\section*{Question}

\textbf{How much extra dose does a contrast-enhancement layer cost?}

I am modelling an exposure at 405~nm in which a bleachable nitrone film, serving as a contrast-enhancement layer, lies on a diazonaphthoquinone (DNQ) resist. I describe the film by its thickness $d$ and its Dill parameters: the bleachable absorption coefficient $A$, the non-bleachable absorption coefficient $B$ and the rate constant $C$. I set $B=0$, take the bleaching to be irreversible and leave out reflections.

The fresh film transmits the fraction $e^{-Ad}$ of the light. Must I therefore multiply the dose by $e^{Ad}$ to give the resist what it would receive without the film? Or does the extra dose have a ceiling, and if so, can I get it by counting molecules and photons?

\section*{Answer}

The extra dose has the ceiling $Ad/C$. It lies below this value for every finite dose delivered to the resist, and it tends to this value as the layer bleaches completely. The ceiling equals the number of bleachable molecules per unit area, times the photon energy, divided by the quantum yield. These statements rest on four premises.

\begin{enumerate}
\item Light of a single frequency $\nu$ travels at normal incidence through the layer $0\le z\le d$, and the resist begins at $z=d$. No light is reflected, scattered or re-emitted in the layer, at its faces or below it.
\item The layer contains one absorbing species. Its molecules stay in place, absorb independently with a constant cross-section $\sigma$, and start with a uniform number density $N_0$.
\item An absorbed photon converts the molecule into its product with a constant probability $\phi$, the quantum yield, where $0<\phi\le1$. Otherwise the molecule returns to its initial state. Both outcomes are instantaneous, and the product does not convert back.
\item The product and the matrix are transparent, which is the condition $B=0$.
\end{enumerate}

Let $I(z,t)$ be the intensity, as power per unit area, and let $m(z,t)$ be the fraction of molecules not yet converted, with $m(z,0)=1$. Absorption coefficients refer to the base $e$. The dose at depth $z$ and the dose penalty are
\begin{equation}\label{eq:def}
E(z,t)=\int_0^t I(z,t')\,dt',\qquad \Delta E=E_0-E_d ,
\end{equation}
where $E_0=E(0,t)$ is the incident dose and $E_d=E(d,t)$ is the dose delivered to the top of the resist. Without the layer the incident dose would have to be $E_d$, so $\Delta E$ is the extra dose you ask about. The incident intensity may vary in time, and $E_0$ is positive and finite unless a limit is stated.

\subsection*{Problem 1. The Dill parameters in molecular terms}

Derive the equations for $I$ and $m$. Express $A$, $C$ and $Ad/C$ through the properties of the molecules.

\textbf{Solution.} The photon flux at depth $z$ is $I/h\nu$, so each unconverted molecule absorbs $\sigma I/h\nu$ photons per unit time. A slice of thickness $dz$ holds $N_0m\,dz$ such molecules per unit area and therefore removes the intensity $\sigma N_0mI\,dz$ from the beam. The fraction $\phi$ of the absorptions ends in conversion. Hence
\begin{equation}\label{eq:dill}
\frac{\partial I}{\partial z}=-AmI,\qquad \frac{\partial m}{\partial t}=-CIm ,
\end{equation}
with
\begin{equation}\label{eq:AC}
A=\sigma N_0,\qquad C=\frac{\phi\sigma}{h\nu}.
\end{equation}
Since $A$ is an inverse length and $C$ is an area per energy, $Ad/C$ is a dose. Call it $E_*$. The cross-section cancels from the quotient, and with $n=N_0d$ for the number of bleachable molecules per unit area,
\begin{equation}\label{eq:budget}
E_*=\frac{Ad}{C}=\frac{n\,h\nu}{\phi}.
\end{equation}

The factor $1/\phi$ counts photons. A molecule that is illuminated until it converts does so on its $k$th absorption with probability $\phi(1-\phi)^{k-1}$, so the mean number of photons it uses is
\begin{equation}
\sum_{k=1}^{\infty}k\,\phi(1-\phi)^{k-1}=\frac1\phi .
\end{equation}
Thus $E_*$ is the energy per unit area that the layer absorbs in converting all its molecules.

\subsection*{Problem 2. The photon budget}

Without solving for the depth profile, show that $0<\Delta E<E_*$ and that $\Delta E$ tends to $E_*$ as the delivered dose grows.

\textbf{Solution.} At a fixed depth the second of equations \eqref{eq:dill} integrates to
\begin{equation}\label{eq:m}
m=e^{-CE}.
\end{equation}
The product $mI$ occurs in both of equations \eqref{eq:dill}, and eliminating it gives
\begin{equation}
\frac{\partial I}{\partial z}=\frac AC\,\frac{\partial m}{\partial t}.
\end{equation}
Integrate over time from the start of the exposure, when $m=1$:
\begin{equation}\label{eq:local}
\frac{\partial E}{\partial z}=-\frac AC\,(1-m).
\end{equation}
A second integration, across the layer, yields
\begin{equation}\label{eq:balance}
\Delta E=E_*\,(1-\bar m),\qquad \bar m=\frac1d\int_0^d m\,dz .
\end{equation}
By \eqref{eq:budget} this is the same as $\phi\,\Delta E/h\nu=n(1-\bar m)$. The photons missing from the beam, multiplied by the quantum yield, equal the molecules converted.

The first of equations \eqref{eq:dill}, with $0\le m\le1$, places the intensity at every depth between $e^{-Ad}$ times the incident intensity and the incident intensity itself. The local dose is therefore positive and finite, and \eqref{eq:m} gives $0<m<1$ throughout the layer. Then $0<\bar m<1$, and \eqref{eq:balance} proves
\begin{equation}\label{eq:bound}
0<\Delta E<\frac{Ad}{C}.
\end{equation}

According to \eqref{eq:local} the dose falls with depth, so $m$ is largest at the bottom of the layer, where it equals $e^{-CE_d}$. It follows that $\bar m<e^{-CE_d}$ and
\begin{equation}\label{eq:squeeze}
E_*\left(1-e^{-CE_d}\right)<\Delta E<E_* .
\end{equation}
As $CE_d\to\infty$ the layer bleaches completely and the two sides meet, so $\Delta E\to E_*$. No smaller constant can therefore bound the penalty for all delivered doses.

\subsection*{Problem 3. The dose profile and the transmittance}

Find $E$ and $m$ at every depth for a given incident dose. Relate the penalty to the transmittance $T=I(d,t)/I(0,t)$ at the end of the exposure.

\textbf{Solution.} Introduce the dimensionless quantities
\begin{equation}
u=CE,\quad s=Az,\quad x=CE_0,\quad y=CE_d,\quad a=Ad .
\end{equation}
Equations \eqref{eq:m} and \eqref{eq:local} combine into $\partial u/\partial s=-(1-e^{-u})$, with $u=x$ at $s=0$. The substitution $w=e^u-1$ makes this equation linear:
\begin{equation}
\frac{\partial w}{\partial s}=e^u\frac{\partial u}{\partial s}=-(e^u-1)=-w .
\end{equation}
Its solution is $w=(e^x-1)e^{-s}$. With $u=\ln(1+w)$ and $m=1/(1+w)$,
\begin{equation}\label{eq:profile}
u=\ln\left[1+(e^x-1)e^{-s}\right],\qquad m=\frac{1}{1+(e^x-1)e^{-s}} .
\end{equation}
At the bottom of the layer, where $s=a$ and $u=y$, this reads
\begin{equation}\label{eq:transfer}
e^y-1=(e^x-1)\,e^{-a}.
\end{equation}
Time does not appear in these results. Two exposures with the same incident dose deliver the same dose to the resist, whatever their intensities and durations.

In a time $dt$ the incident dose grows by $I(0,t)\,dt$ and the delivered dose by $I(d,t)\,dt$, so $T=dE_d/dE_0=dy/dx$. Differentiating \eqref{eq:transfer} gives $e^y\,dy=e^{x-a}\,dx$, and hence
\begin{equation}\label{eq:T}
T=e^{x-y-a},\qquad \Delta E=\frac{x-y}{C}=\frac{Ad+\ln T}{C}.
\end{equation}
At the start $x=y=0$ and $T=e^{-a}$. The penalty is thus $1/C$ times the logarithm of the factor by which the transmittance has risen. Comparison with \eqref{eq:balance} gives $T=e^{-a\bar m}$, the Beer--Lambert law for the molecules that remain.

\subsection*{Problem 4. The penalty for a chosen delivered dose}

Find $\Delta E$ as a function of $E_d$. Determine when multiplying the dose by $e^{Ad}$ is right, how fast the ceiling is approached, and which delivered dose brings the penalty to a fraction $f$ of the ceiling, with $0<f<1$.

\textbf{Solution.} Solving \eqref{eq:transfer} for the incident dose gives
\begin{equation}\label{eq:inverse}
E_0=\frac1C\ln\left[1+e^{Ad}\left(e^{CE_d}-1\right)\right].
\end{equation}
The argument of the logarithm factorises as
\begin{equation}
1+e^a(e^y-1)=e^{a+y}(1-q),\qquad q=(1-e^{-a})\,e^{-y},
\end{equation}
so that $x-y=a+\ln(1-q)$. In the original variables,
\begin{equation}\label{eq:penalty}
\boxed{\;\Delta E=\frac{Ad}{C}+\frac1C\ln\left[1-\left(1-e^{-Ad}\right)e^{-CE_d}\right]\;}
\end{equation}
Because $0<q<1$, the logarithm is negative, in agreement with \eqref{eq:bound}. Equation \eqref{eq:T} identifies the final transmittance as $T=1-q$.

Since $dq/dy=-q$, the first two derivatives of the penalty are
\begin{equation}
\frac{d\,\Delta E}{dE_d}=\frac{q}{1-q}>0,\qquad
\frac{d^2\Delta E}{dE_d^2}=-\frac{Cq}{(1-q)^2}<0 .
\end{equation}
The penalty is therefore an increasing, concave function of the delivered dose. At $E_d=0$ it vanishes, and its slope there is $e^a-1$, because $q=1-e^{-a}$. A strictly concave curve lies below its tangent, which gives a second bound:
\begin{equation}\label{eq:tangent}
\Delta E<\left(e^{Ad}-1\right)E_d,\qquad\text{that is,}\qquad E_0<e^{Ad}E_d .
\end{equation}
Your factor $e^{Ad}$ is the limit of $E_0/E_d$ as $E_d\to0$, and it overestimates the required incident dose for every positive $E_d$.

The distance from the ceiling is $E_*-\Delta E=-\ln(1-q)/C$. Write $-\ln(1-q)$ as the integral of $1/(1-v)$ from $v=0$ to $v=q$. The integrand lies between $1$ and $1/(1-q)$, so
\begin{equation}\label{eq:gap}
\frac qC<E_*-\Delta E<\frac{q}{C(1-q)} .
\end{equation}
The ratio of the two limits tends to one as $y$ grows. The distance thus decays asymptotically as $(1-e^{-a})e^{-CE_d}/C$, and the dose scale of the approach is $1/C$.

Finally, $\Delta E=fE_*$ requires $\ln(1-q)=-(1-f)a$, or $q=1-e^{-(1-f)a}$. Inserting the definition of $q$ and solving for the delivered dose gives
\begin{equation}\label{eq:fraction}
E_d^{(f)}=\frac1C\ln\frac{1-e^{-a}}{1-e^{-(1-f)a}} .
\end{equation}

\subsection*{Problem 5. The contrast that the penalty buys}

Let the incident dose vary along the surface, and assume that each vertical column of the layer obeys \eqref{eq:dill} independently of its neighbours. By the chain rule the layer multiplies the lateral slope of the logarithm of the dose by $g=d\ln E_d/d\ln E_0$. Bound this gain by means of the photon budget.

\textbf{Solution.} With $dE_d/dE_0=T$ the gain is
\begin{equation}\label{eq:gain}
g=T\,\frac{E_0}{E_d}=(1-q)\left(1+\frac{\Delta E}{E_d}\right).
\end{equation}
The transmittance $1-q$ rises throughout the exposure, because $q$ falls as the delivered dose accumulates. The delivered dose is the integral of the transmittance over the incident dose, so it is smaller than the final transmittance times $E_0$. This proves $g>1$. On the other side, $T<1$ and \eqref{eq:bound} limit the gain from above:
\begin{equation}\label{eq:gainbound}
1<g<1+\frac{\Delta E}{E_d}<1+\frac{n\,h\nu}{\phi E_d}.
\end{equation}
The gain is smaller than the factor $E_0/E_d$ by which the exposure has to be raised. A gain $g$ at a point that receives the dose $E_d$ consequently requires a penalty greater than $(g-1)E_d$, and more than $(g-1)\phi E_d/h\nu$ bleachable molecules per unit area.

\subsection*{Problem 6. The role of the condition $B=0$}

For this problem replace the fourth premise by a constant background absorption $B>0$. Show that the penalty then has no ceiling.

\textbf{Solution.} The intensity now obeys $\partial I/\partial z=-(Am+B)I$, while the equation for $m$ is unchanged. The time integration that led to \eqref{eq:local} gives
\begin{equation}
\frac{\partial E}{\partial z}=-\frac AC\,(1-m)-BE .
\end{equation}
The derivative of $Ee^{Bz}$ with respect to depth is then $-(A/C)(1-m)e^{Bz}$, which is negative. Hence $E_de^{Bd}<E_0$, or
\begin{equation}
\Delta E>\left(e^{Bd}-1\right)E_d .
\end{equation}
The right side grows without limit with the delivered dose, and it reaches $Ad/C$ at $E_d=E_*/(e^{Bd}-1)$. Within this model, $B=0$ is therefore necessary as well as sufficient for \eqref{eq:bound} to hold at all doses.

\subsection*{Problem 7. The dose that a model DNQ resist needs}

Represent the DNQ resist at 405~nm by a second layer that obeys the four premises, on a substrate that does not reflect. Its assumed parameters are $A_r=0.9\,\mu\mathrm{m}^{-1}$, $B_r=0$, $C_r=0.02\,\mathrm{cm^2/mJ}$ and a thickness $d_r=1000\,\mathrm{nm}$. Assume also that it clears in the developer when the unconverted fraction at its bottom has fallen to $m_c=0.4$. Find the dose required at its top.

\textbf{Solution.} By \eqref{eq:m}, the bottom of the resist must receive
\begin{equation}
E_b=-\frac{\ln m_c}{C_r}=45.8\,\mathrm{mJ/cm^2}.
\end{equation}
Equation \eqref{eq:inverse} holds for any time course of the intensity, so it applies to the resist even though the layer above bleaches during the exposure. With the resist's parameters and $e^{C_rE_b}=1/m_c$, it gives the dose at the top of the resist:
\begin{equation}\label{eq:resist}
E_d=\frac{1}{C_r}\ln\left[1+e^{A_rd_r}\left(\frac{1}{m_c}-1\right)\right]=77.3\,\mathrm{mJ/cm^2}.
\end{equation}
No light returns from the resist, so its own bleaching does not act on the layer above. The two layers are linked through the single number $E_d$.

\subsection*{Problem 8. A model nitrone layer on that resist}

Give the nitrone layer the assumed parameters $\sigma=0.01\,\mathrm{nm^2}$, $N_0=1\,\mathrm{nm^{-3}}$, $\phi=0.2$ and $d=300\,\mathrm{nm}$, and assume that it obeys the four premises at 405~nm. All numbers that follow belong to this model. Find the ceiling, the incident dose that clears the resist, and the contrast gain. Then compare doubling the thickness with doubling the cross-section.

\textbf{Solution.} The photon energy is $h\nu=3.06\,\mathrm{eV}$, and \eqref{eq:AC} gives
\begin{equation}
A=10\,\mu\mathrm{m}^{-1},\qquad C=0.0408\,\mathrm{cm^2/mJ}.
\end{equation}
Thus $Ad=3$, and the fresh layer transmits the fraction 0.0498 of the light. It holds $n=300$ molecules per $\mathrm{nm^2}$, and either form of \eqref{eq:budget} gives the ceiling
\begin{equation}
E_*=73.57\,\mathrm{mJ/cm^2}.
\end{equation}

Equation \eqref{eq:penalty} yields the following approach to the ceiling, with doses in $\mathrm{mJ/cm^2}$.

\begin{center}
\begin{tabular}{cccc}
$E_d$ & $\Delta E$ & $\Delta E/E_*$ & final $T$\\
\hline
5 & 37.00 & 0.503 & 0.225\\
20 & 60.20 & 0.818 & 0.580\\
50 & 70.33 & 0.956 & 0.876\\
150 & 73.52 & 0.999 & 0.998
\end{tabular}
\end{center}

By \eqref{eq:fraction}, the penalty reaches the fraction $f=0.99$ of the ceiling at a delivered dose of $85.1\,\mathrm{mJ/cm^2}$.

For the clearing dose \eqref{eq:resist} we have $y=3.15$ and $q=0.0407$, so that
\begin{equation}
\Delta E=72.55\,\mathrm{mJ/cm^2},\qquad E_0=149.8\,\mathrm{mJ/cm^2}.
\end{equation}
The penalty falls short of the ceiling by $1.02\,\mathrm{mJ/cm^2}$, which lies between the limits \eqref{eq:gap}. By \eqref{eq:balance}, this shortfall is the energy needed to convert the fraction $\bar m=0.0138$ of the molecules that survive the exposure. Multiplying the clearing dose by $e^{Ad}$ would have given $1.55\,\mathrm{J/cm^2}$, which is 10.4 times the required incident dose.

The delivered dose $E_d$ is varied in the figure, which shows the penalty \eqref{eq:penalty} on logarithmic axes at fixed $Ad=3$ and $C=0.0408\,\mathrm{cm^2/mJ}$. At small doses the penalty follows the line $(e^{Ad}-1)E_d$ that multiplying the dose by $e^{Ad}$ would give, but it bends away as the layer bleaches and levels off just below the ceiling $E_*$. The two bounds cross at $E_d=3.85\,\mathrm{mJ/cm^2}$, far below the clearing dose of $77.3\,\mathrm{mJ/cm^2}$, so for this resist the ceiling is much the better estimate.

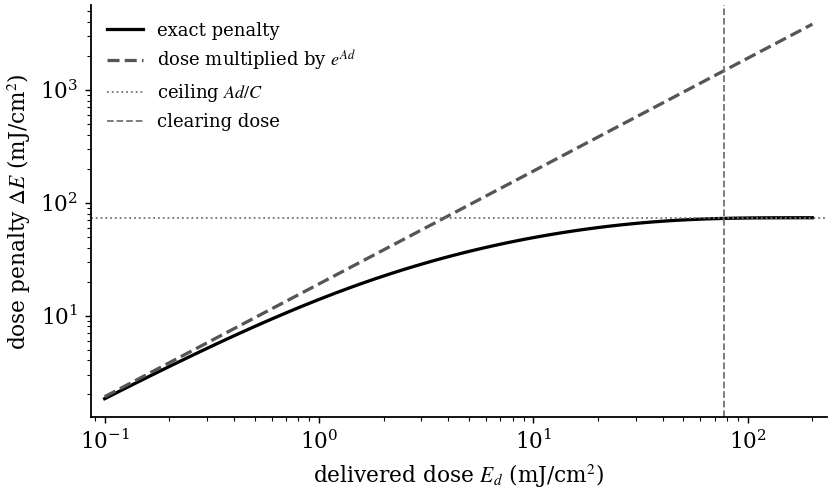

The final transmittance is $T=0.959$. At the edge of the cleared region, where the resist receives the clearing dose, \eqref{eq:gain} gives the gain $g=1.86$. The upper limit set by the photon budget in \eqref{eq:gainbound} is 1.95.

Doubling $d$ doubles $Ad$ at fixed $C$, whereas doubling $\sigma$ doubles both $Ad$ and $C$. For the same clearing dose, \eqref{eq:penalty} and \eqref{eq:gain} give these values, with doses again in $\mathrm{mJ/cm^2}$.

\begin{center}
\begin{tabular}{lccccc}
layer & $Ad$ & $E_*$ & $\Delta E$ & $E_0$ & $g$\\
\hline
original & 3 & 73.57 & 72.55 & 149.8 & 1.86\\
$d$ doubled & 6 & 147.14 & 146.07 & 223.3 & 2.77\\
$\sigma$ doubled & 6 & 73.57 & 73.55 & 150.8 & 1.95
\end{tabular}
\end{center}

The two modified layers have the same initial transmittance, yet their ceilings differ by a factor of 2. The thicker layer holds twice as many molecules per unit area, and it has both the larger penalty and the larger gain. The layer with the doubled cross-section holds as many molecules as the original one and bleaches more completely, so its penalty lies closer to the same ceiling, $Ad/C=n\,h\nu/\phi=73.57\,\mathrm{mJ/cm^2}$.